Dear colleague,

The threshold shifts of nominally identical small transistors follow a closed distribution if the number of charged defects is Poisson distributed and each defect contributes an exponentially distributed step. With mean number $N$ and mean step $h$, the probability that a device has shifted by at most $x$ is

$$F(x)=Q_1\!\left(\sqrt{\frac{2x}{h}},\,\sqrt{2N}\right),\qquad x\ge 0 .$$

Here $Q_1$ is the first-order Marcum function,

$$Q_1(a,b)=\int_b^\infty t\,e^{-(t^2+a^2)/2}\,I_0(at)\,dt ,$$

and $I_0$ is the modified Bessel function of order zero. The derivation follows, and after it a worked case for your short-gate pMOS.

## Premises and conventions

I count the shift $X$ as a magnitude, so $X\ge0$ although positive trapped charge moves the pMOS threshold to more negative gate voltage. The premises are these.

1. The number $n$ of charged defects in a device is Poisson distributed with mean $N>0$.
2. Each charged defect adds a step with probability density $e^{-x/h}/h$ for $x\ge0$.
3. The steps are independent of one another and of $n$, and they add up to $X$. A device with $n=0$ has $X=0$.

I write $y=x/h$ for the shift in units of the mean step, and

$$p_m(y)=e^{-y}\frac{y^m}{m!},\qquad m=0,1,2,\dots$$

for the Poisson probabilities with mean $y$. They obey $p_0'=-p_0$ and $p_m'=p_{m-1}-p_m$ for $m\ge1$.

## Step 1: a fixed number of defects

Let $g_n(y)$ be the density of the sum of $n$ steps, measured in units of $h$. For one step $g_1(y)=e^{-y}=p_0(y)$. Suppose that $g_n=p_{n-1}$ for some $n\ge1$. Adding one more independent step is a convolution:

$$g_{n+1}(y)=\int_0^y \frac{v^{n-1}e^{-v}}{(n-1)!}\,e^{-(y-v)}\,dv
=\frac{e^{-y}}{(n-1)!}\int_0^y v^{n-1}\,dv=p_n(y).$$

By induction, $g_n=p_{n-1}$ for every $n\ge1$.

The cumulative probability follows from the finite sum $1-\sum_{m=0}^{n-1}p_m(y)$. Its derivative telescopes to $p_{n-1}(y)=g_n(y)$, and it vanishes at $y=0$. It is therefore the integral of $g_n$ from zero to $y$. Since all the $p_m$ add up to one,

$$P(X\le x\mid n)=\sum_{m=n}^{\infty}p_m(y).$$

For $n=0$ the right side equals one, as premise 3 requires, so the formula covers the device without charged defects too.

## Step 2: averaging over the number of defects

Weighting with the Poisson probabilities $p_n(N)$ gives

$$F(x)=\sum_{n=0}^{\infty}p_n(N)\sum_{m=n}^{\infty}p_m(y)
=\sum_{m=0}^{\infty}p_m(y)\,C_m(N),\qquad C_m(N)=\sum_{n=0}^{m}p_n(N).$$

The order of summation may be exchanged because every term is non-negative. The condition $m\ge n$ has become $n\le m$.

## Step 3: from the partial sum to an integral

Differentiating $C_m$ with respect to $N$ telescopes again and leaves $C_m'(N)=-p_m(N)$. Because $C_m(N)\to0$ as $N\to\infty$,

$$C_m(N)=\int_N^\infty e^{-s}\frac{s^m}{m!}\,ds .$$

I insert this in Step 2 and exchange sum and integral, which non-negative terms again permit:

$$F(x)=\int_N^\infty e^{-s-y}\sum_{m=0}^\infty\frac{(ys)^m}{(m!)^2}\,ds
=\int_N^\infty e^{-s-y}\,I_0\!\left(2\sqrt{ys}\right)ds .$$

The last equality is the power series $I_0(z)=\sum_m (z/2)^{2m}/(m!)^2$ at $z=2\sqrt{ys}$.

## Step 4: the Marcum form

Set $s=t^2/2$ and $y=a^2/2$. Then $ds=t\,dt$, $2\sqrt{ys}=at$, and the lower limit $s=N$ becomes $t=\sqrt{2N}$. The integral turns into

$$F(x)=\int_{\sqrt{2N}}^\infty t\,e^{-(t^2+a^2)/2}I_0(at)\,dt
=Q_1\!\left(a,\sqrt{2N}\right),\qquad a=\sqrt{2x/h},$$

which is the stated result. The shift sits in the first argument and the mean number of defects in the second.

## What the distribution contains

**Devices with zero shift.** At $x=0$ we have $a=0$ and $I_0(0)=1$, so

$$F(0)=\int_N^\infty e^{-s}\,ds=e^{-N}.$$

This is a finite probability of $X=0$. It equals the Poisson probability of having no charged defect, since a sum of one or more steps has a density and hence no weight at a single point.

**Density of the shifted devices.** The series $e^{-y}\sum_m C_m(N)\,y^m/m!$ may be differentiated term by term, because $0\le C_m\le1$ makes the power series converge for every $y$. With $C_{m+1}-C_m=p_{m+1}(N)$, the density for $x>0$ is

$$f(x)=\frac1h\sum_{m=0}^\infty p_m(y)\,p_{m+1}(N)
=\frac{e^{-N-y}}{h}\sqrt{\frac{N}{y}}\;I_1\!\left(2\sqrt{Ny}\right),$$

where $I_1(z)=\sum_m (z/2)^{2m+1}/[m!\,(m+1)!]$. The integral of $f$ over $x>0$ is $1-e^{-N}$.

**Mean and variance.** At fixed $n$ the mean shift is $nh$ and the variance is $nh^2$. The total variance is the mean of the conditional variance plus the variance of the conditional mean. Since $n$ has mean and variance $N$,

$$\langle X\rangle=Nh,\qquad \sigma^2=Nh^2+Nh^2=2Nh^2 .$$

Under the premises, your population mean and variance therefore determine both parameters: $h=\sigma^2/(2\langle X\rangle)$ and $N=2\langle X\rangle^2/\sigma^2$.

**Fraction beyond a limit.** The integral of Step 3 taken from $s=0$ equals one, because each $e^{-s}s^m/m!$ integrates to one and the $p_m(y)$ add up to one. The complement is thus an integral over a finite interval:

$$P(X>x)=\int_0^N e^{-s-y}\,I_0\!\left(2\sqrt{ys}\right)ds .$$

Its integrand is positive. At fixed $h$ and $x$, a stress that raises $N$ therefore raises the fraction of devices beyond the limit.

## Your pMOS in numbers

Take a gate length $L=$ 35 nm, a mean of $N=$ 3 charged defects, and a shift limit of 20 mV. To fix $h$ I use a model device with an assumed gate width $W=$ 100 nm, an assumed dielectric thickness $d=$ 2 nm and an assumed relative permittivity $\varepsilon_r=$ 4. I further assume that the mean step equals the voltage of one elementary charge $q$ on the parallel-plate gate capacitor:

$$h=\frac{q\,d}{\varepsilon_0\varepsilon_r L W}=2.59\ \text{mV}.$$

The mean shift is then $Nh=$ 7.76 mV, and the standard deviation is $h\sqrt{2N}=$ 6.33 mV. The fraction of devices with zero shift is $e^{-N}$, or 4.98 %.

At the limit, $y=x/h=$ 7.74. The arguments of the Marcum function are $\sqrt{2y}=$ 3.93 and $\sqrt{2N}=$ 2.45, which give

$$F=Q_1=0.9502,\qquad P(X>x)=4.98\ \%.$$

A normal distribution with the same mean and standard deviation would put 2.66 % of the devices beyond the limit. For this model device the compound distribution gives a fraction larger by a factor of 1.87, so a projection from the mean and standard deviation through a normal law would undercount the devices that exceed 20 mV.

The fraction of devices beyond the limit is plotted on a logarithmic scale against the limit $x$, for the compound distribution and for the normal one, with $N=$ 3 and $h=$ 2.59 mV held fixed. Above the marked limit of 20 mV the normal curve falls away faster, so the undercount grows as a factor when the limit is set higher.

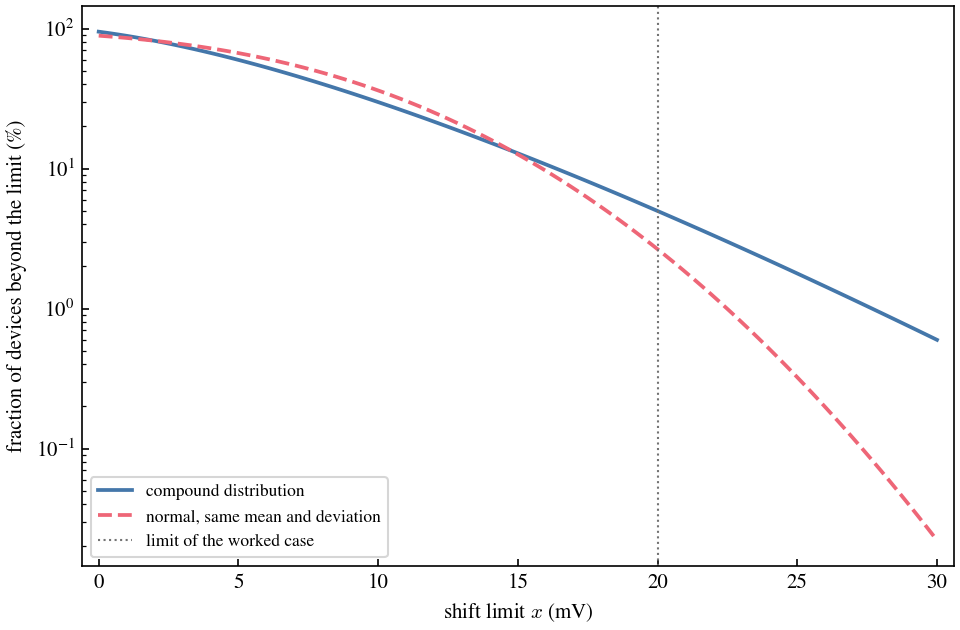

